# Drive-current sensitivity to strain in a quasi-ballistic channel

**The line under comment.** For an n-type transistor channel in saturation, a small strain changes the drain current by

$$\frac{dI}{I}=(1-B)\,\frac{d\mu}{\mu}+B\,\frac{dv}{v},\qquad B=\frac{\lambda}{\lambda+2\ell}.$$

Here $I$ is the magnitude of the drain current, $\mu$ the low-field mobility, $v$ the thermal injection velocity, $\lambda$ the mean free path for backscattering, $\ell$ the critical length next to the source barrier, and $B$ the ballistic efficiency in saturation. The comments below supply the steps between the premises and this line, and then draw its consequences.

## Premises and conventions

The coordinate $x$ runs from source to drain, with $x=0$ at the top of the source barrier. The streams $J^+$ (towards the drain) and $J^-$ (towards the source) are both positive numbers: carriers per unit time and unit gated width $W$. The elementary charge is $q>0$, and $Q$ is the magnitude of the mobile charge per unit gated area at $x=0$.

1. Transport is stationary and one-dimensional, and carriers are neither created nor lost.
2. The carriers are nondegenerate and share one transport mass $m$. Each stream has a half-Maxwellian velocity distribution at the lattice temperature $T$.
3. A carrier of either stream is turned back with probability $1/\lambda$ per unit length.
4. The layer $0<x<\ell$ is field-free. Carriers that pass $x=\ell$ do not return, and no carriers from the drain contact reach the layer.
5. The layer has the same $\lambda$ and $v$ as a long sample of the same strained channel near equilibrium, whose mobility is $\mu$.
6. Strain changes $\mu$ and $v$, while $T$, $W$, $Q$ and $\ell$ stay fixed.

## Comment 1. Which average is the injection velocity?

The velocity needed here converts a stream into a density: $n^+=J^+/v$. It is therefore the mean of the forward velocity $s$ over the carriers present in the stream. The transverse velocity components factor out of the Maxwellian, which leaves

$$v=\frac{\int_0^\infty s\,e^{-ms^2/2k_BT}\,ds}{\int_0^\infty e^{-ms^2/2k_BT}\,ds}
=\frac{k_BT/m}{\tfrac12\sqrt{2\pi k_BT/m}}=\sqrt{\frac{2k_BT}{\pi m}}.$$

A different average results if one counts the carriers that cross a plane in a given time. Fast carriers cross more often, so the weight gains a factor $s$ and the mean becomes $\sqrt{\pi k_BT/2m}$. That average does not satisfy $n^+=J^+/v$ and has no place in what follows.

## Comment 2. Why does reflection enter twice?

Let $r=J^-(0)/J^+(0)$ be the fraction of the injected stream that comes back. The current is the difference of the streams:

$$I=qW(1-r)J^+(0).$$

The charge is the sum of the densities. By premise 2 both streams have the mean speed $v$, so

$$Q=\frac{q\,[J^+(0)+J^-(0)]}{v}=\frac{q(1+r)J^+(0)}{v}.$$

Eliminating $J^+(0)$ gives

$$I=WQ\,v\,\frac{1-r}{1+r}.$$

The numerator expresses lost current. The denominator expresses the condition of fixed charge: returning carriers take up part of $Q$, so the injected stream must be smaller than it would be without reflection. If $J^+(0)$ were held fixed instead of $Q$, the factor would be $1-r$ alone.

## Comment 3. Why do both stream equations have the same sign?

Over a step $dx$ the forward stream loses $J^+dx/\lambda$ and gains $J^-dx/\lambda$:

$$\frac{dJ^+}{dx}=-\frac{J^+-J^-}{\lambda}.$$

The backward stream travels towards smaller $x$. Along its own direction it loses $J^-/\lambda$ and gains $J^+/\lambda$ per unit length, so

$$-\frac{dJ^-}{dx}=\frac{J^+-J^-}{\lambda}
\quad\Longrightarrow\quad
\frac{dJ^-}{dx}=-\frac{J^+-J^-}{\lambda}.$$

Subtracting the two equations shows that the net stream $J=J^+-J^-$ is independent of $x$, as conservation requires. The right-hand sides are then constant, and the forward stream falls linearly:

$$J^+(x)=J^+(0)-\frac{Jx}{\lambda}.$$

Premise 4 sets $J^-(\ell)=0$, hence $J^+(\ell)=J$. Inserting $x=\ell$ gives $J^+(0)=J(1+\ell/\lambda)$. The transmitted and reflected fractions are

$$1-r=\frac{J}{J^+(0)}=\frac{\lambda}{\lambda+\ell},\qquad r=\frac{\ell}{\lambda+\ell}.$$

The decay is linear and not exponential because a carrier turned back once can be turned forward again, and the equations count all such repeated reversals.

## Comment 4. Where does the factor 2 in $B$ come from?

From Comment 3, $1+r=(\lambda+2\ell)/(\lambda+\ell)$. The common denominator cancels in the ratio of Comment 2:

$$B\equiv\frac{1-r}{1+r}=\frac{\lambda}{\lambda+2\ell},\qquad I=WQ\,v\,B.$$

One $\ell$ comes from the reflection within the layer, the other from the charge carried by the reflected stream. The transmission $\lambda/(\lambda+\ell)$ and the efficiency $B$ are thus different quantities. A useful complement is

$$1-B=\frac{2\ell}{\lambda+2\ell}.$$

## Comment 5. How does mobility enter a formula that contains none?

The link is the diffusion coefficient of the long sample in premise 5. Consider that sample without a field. The density is $n=(J^++J^-)/v$, and adding the two stream equations gives

$$\frac{dn}{dx}=-\frac{2J}{\lambda v}
\quad\Longrightarrow\quad J=-\frac{v\lambda}{2}\frac{dn}{dx}.$$

Comparison with Fick's law $J=-D\,dn/dx$ yields $D=v\lambda/2$.

The mobility follows from equilibrium in a slowly varying potential energy $U(x)$. There the net stream vanishes,

$$-D\frac{dn}{dx}-\frac{\mu}{q}\,n\frac{dU}{dx}=0,$$

while nondegenerate carriers obey $n\propto e^{-U/k_BT}$. Together these give the Einstein relation $D=\mu k_BT/q$. Equating the two expressions for $D$,

$$\lambda=\frac{2k_BT}{q}\,\frac{\mu}{v}.$$

The velocity in the denominator decides the final coefficients: at a given mobility, faster carriers have a shorter mean free path.

## Comment 6. The differentiation, without skipped lines

With $W$ and $Q$ fixed, the logarithm of $I=WQvB$ gives

$$\frac{dI}{I}=\frac{dv}{v}+\frac{dB}{B}.$$

With $\ell$ fixed, $\ln B=\ln\lambda-\ln(\lambda+2\ell)$ gives

$$\frac{dB}{B}=\frac{d\lambda}{\lambda}-\frac{d\lambda}{\lambda+2\ell}
=\left(1-\frac{\lambda}{\lambda+2\ell}\right)\frac{d\lambda}{\lambda}
=(1-B)\frac{d\lambda}{\lambda}.$$

At fixed temperature Comment 5 gives

$$\frac{d\lambda}{\lambda}=\frac{d\mu}{\mu}-\frac{dv}{v}.$$

Substitution and collection of the velocity terms complete the derivation:

$$\frac{dI}{I}=\frac{dv}{v}+(1-B)\left(\frac{d\mu}{\mu}-\frac{dv}{v}\right)
=(1-B)\frac{d\mu}{\mu}+B\frac{dv}{v}.$$

As $\lambda/\ell\to0$, $B\to0$ and the current follows the mobility. As $\lambda/\ell\to\infty$, $B\to1$: the mobility term vanishes for any finite $d\mu/\mu$, and the velocity term remains.

## Comment 7. Is the velocity coefficient $B$ or 1?

Both occur, with different quantities held fixed. Stopping one step earlier in Comment 6 gives

$$\frac{dI}{I}=(1-B)\frac{d\lambda}{\lambda}+\frac{dv}{v}.$$

At fixed $\lambda$ the coefficient of $dv/v$ is 1. At fixed $\mu$ it is $B$, because a rise in $v$ then shortens $\lambda$ and gives back the part $(1-B)\,dv/v$. Combining $d\mu/\mu$ with a velocity coefficient of 1 would count that part twice.

A check follows from a change of $v$ at constant $\lambda$. Comment 5 then requires $d\mu/\mu=dv/v$, and the main formula returns $dI/I=dv/v$, in agreement with the line above.

## Comment 8. A form that shows why the weights add to 1

Inserting $\lambda=2D/v$ into $I=WQv\lambda/(\lambda+2\ell)$ gives

$$I=\frac{WQ}{\dfrac1v+\dfrac{\ell}{D}},\qquad D=\frac{\mu k_BT}{q}.$$

Two reciprocal velocities add: $1/v$ for injection and $\ell/D$ for diffusion through the critical layer. The share of the first in the sum is $1/(1+\ell v/D)=1/(1+2\ell/\lambda)=B$, and that of the second is $1-B$. The sensitivity weights are these shares.

This form also covers finite changes. If strain takes $\mu$ to $\mu'$ and $v$ to $v'$, then

$$\frac{I'}{I}=\left[(1-B)\frac{\mu}{\mu'}+B\frac{v}{v'}\right]^{-1},$$

where $B$ is the unstrained value. The right-hand side is the weighted harmonic mean of $\mu'/\mu$ and $v'/v$. The differential formula, applied to the same finite changes, gives their weighted arithmetic mean. Since $1/y$ is convex for $y>0$, the harmonic mean cannot exceed the arithmetic mean, so the differential formula gives an upper bound on $I'/I$.

A further bound concerns mobility alone. With $v'=v$ and $\mu'\to\infty$, the ratio tends to $1/B$. The relative gain from mobility at constant injection velocity is therefore below $(1-B)/B=2\ell/\lambda$, with $\lambda$ taken before straining.

The differential formula is compared with the harmonic mean for a change of mobility alone, with $v'=v$ and an unstrained $B=$ 0.6. The two agree for small changes, but the differential formula keeps rising in a straight line, while the harmonic mean bends over and stays below $1/B=$ 1.67. When the mobility has doubled, they give current ratios of 1.40 and 1.25.

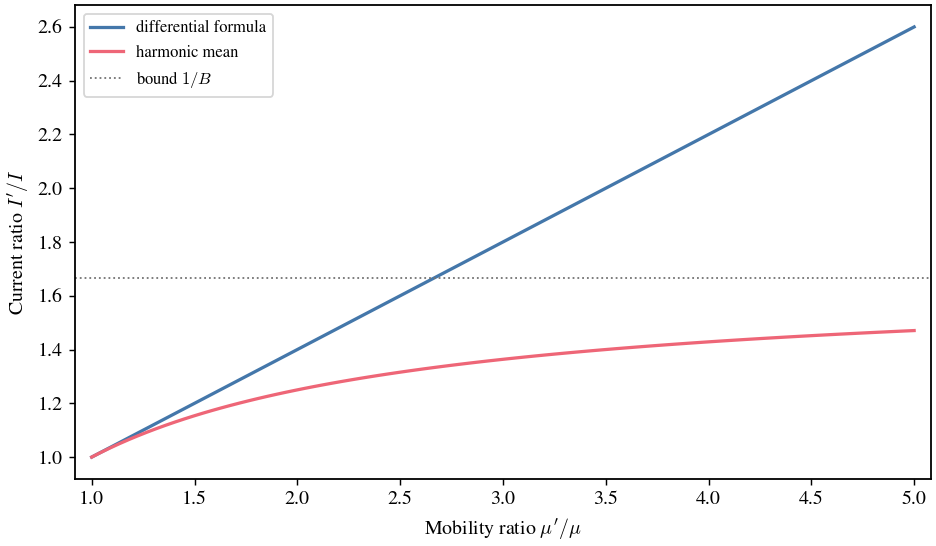

## Comment 9. Does a lighter mass lose its value in the ballistic limit?

Mobility and injection velocity share the transport mass. Define the momentum relaxation time $\tau$ by $\mu=q\tau/m$. With $v\propto m^{-1/2}$ at fixed temperature,

$$\frac{d\mu}{\mu}=\frac{d\tau}{\tau}-\frac{dm}{m},\qquad
\frac{dv}{v}=-\frac12\frac{dm}{m}.$$

The main formula becomes

$$\frac{dI}{I}=(1-B)\frac{d\tau}{\tau}-\left(1-\frac B2\right)\frac{dm}{m}.$$

As $B\to1$ the benefit of a longer $\tau$ vanishes. The coefficient of a mass reduction falls from 1 at $B\to0$ to $\tfrac12$ at $B\to1$. Thus a mobility gain produced by a lighter mass retains half its first-order effect in the ballistic limit, and it does so through $v$. A mobility gain produced by weaker scattering at constant mass retains none.

## Comment 10. Which mobility belongs in the formula?

The derivation uses the long-sample $\mu$. A mobility extracted from a short gate at low drain bias is another quantity, and the same stream equations connect the two.

For this comment take a field-free channel of length $L$ at a small drain voltage $V$. The source injects $J_0$ at $x=0$ and the drain injects $J_0e^{-qV/k_BT}$ at $x=L$. From $J^+(L)=J_0-JL/\lambda$ and $J^-(L)=J^+(L)-J$,

$$J=\frac{\lambda}{\lambda+L}\,J_0\left(1-e^{-qV/k_BT}\right).$$

To lowest order in $V$ the charge at the source end is $Q=2qJ_0/v$, so

$$I=qWJ=WQ\,\frac v2\,\frac{\lambda}{\lambda+L}\,\frac{qV}{k_BT}.$$

Defining the apparent mobility by $I=WQ\mu_aV/L$ and using Comment 5,

$$\mu_a=\mu\,\frac{L}{L+\lambda}.$$

Its logarithmic derivative at fixed $L$ is

$$\frac{d\mu_a}{\mu_a}=\frac{L}{L+\lambda}\frac{d\mu}{\mu}+\frac{\lambda}{L+\lambda}\frac{dv}{v}.$$

Solving for $d\mu/\mu$, inserting it in the main formula, and using $(1-B)\lambda=2\ell B$ gives

$$\frac{dI}{I}=(1-B_a)\frac{d\mu_a}{\mu_a}+B_a\frac{dv}{v},\qquad B_a=B\left(1-\frac{2\ell}{L}\right).$$

The form survives, but the weight changes. For $2\ell<L$ the apparent mobility has a larger coefficient than $\mu$ has, since it already contains part of the velocity change.

## Comment 11. What do the fixed quantities hide?

If strain also changes the source charge and the critical length, the same differentiation has two more terms. From $I\propto Q$ and $\partial\ln B/\partial\ln\ell=-(1-B)$,

$$\frac{dI}{I}=\frac{dQ}{Q}+(1-B)\left(\frac{d\mu}{\mu}-\frac{d\ell}{\ell}\right)+B\frac{dv}{v}.$$

Premise 6 removes the terms in $dQ$ and $d\ell$. In a comparison at constant gate voltage, both terms vanish if the strain leaves both $Q$ and $\ell$ unchanged at that voltage. Otherwise the term of each quantity that changes has to be kept.

## Comment 12. From stress to a sensitivity per unit strain

Let $\varepsilon$ be the strain along the channel, positive in tension, and define $G_\mu=d\ln\mu/d\varepsilon$, $G_v=d\ln v/d\varepsilon$ and $G_I=d\ln I/d\varepsilon$. Dividing the main formula by $d\varepsilon$ gives

$$G_I=(1-B)G_\mu+BG_v.$$

For a cubic crystal under a uniaxial stress $\sigma$ along [100], with free side faces, both transverse strains equal some $\varepsilon_t$. Hooke's law reads

$$\sigma=C_{11}\varepsilon+2C_{12}\varepsilon_t,\qquad
0=C_{12}\varepsilon+(C_{11}+C_{12})\varepsilon_t.$$

The second equation gives $\varepsilon_t=-C_{12}\varepsilon/(C_{11}+C_{12})$. Inserting it in the first and factoring $C_{11}^2+C_{11}C_{12}-2C_{12}^2=(C_{11}-C_{12})(C_{11}+2C_{12})$,

$$\varepsilon=\sigma\,\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})}.$$

## Comment 13. One fin in numbers

Take an n-type Si fin along [100] with a gate length of 20 nm, $B=$ 0.6 and $T=$ 300 K. A tensile stress of 0.2 GPa acts along the fin, whose side faces are treated as free. The elastic constants are compiled values, $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018, temperature not stated), and are used at the temperature of the fin.

The transport model has four assumed parameters: a transport mass of 0.2 electron masses, a long-sample mobility of 200 cm²/(V s), $G_\mu=$ 50 and $G_v=$ 20. The transport results below belong to this model fin.

First come the unstrained lengths. Comment 1 gives $v$, Comment 5 gives $\lambda$, and inversion of $B$ gives $\ell=\lambda(1-B)/(2B)$. Then Comment 12 turns the stress into strain, and the strain into relative changes.

| Quantity | Value |
|---|---|
| Injection velocity $v$ | 1.20 × 10⁵ m/s |
| Mean free path $\lambda$ | 8.60 nm |
| Critical length $\ell$ | 2.87 nm |
| Strain $\varepsilon$ | 0.154 % |
| Mobility change $G_\mu\varepsilon$ | 7.69 % |
| Velocity change $G_v\varepsilon$ | 3.08 % |
| Mobility term $(1-B)G_\mu\varepsilon$ | 3.08 % |
| Velocity term $BG_v\varepsilon$ | 1.85 % |

The critical length is shorter than the gate, so the layer fits within the channel. The current sensitivity is $G_I=$ 32, and the first-order increase of the drive current is

$$\frac{\Delta I}{I}=(1-B)G_\mu\varepsilon+BG_v\varepsilon,$$

which equals **4.92 %**. If the listed mobility and velocity changes are taken as finite changes, the harmonic-mean formula of Comment 8 gives 4.87 %, below the first-order value as the convexity argument requires.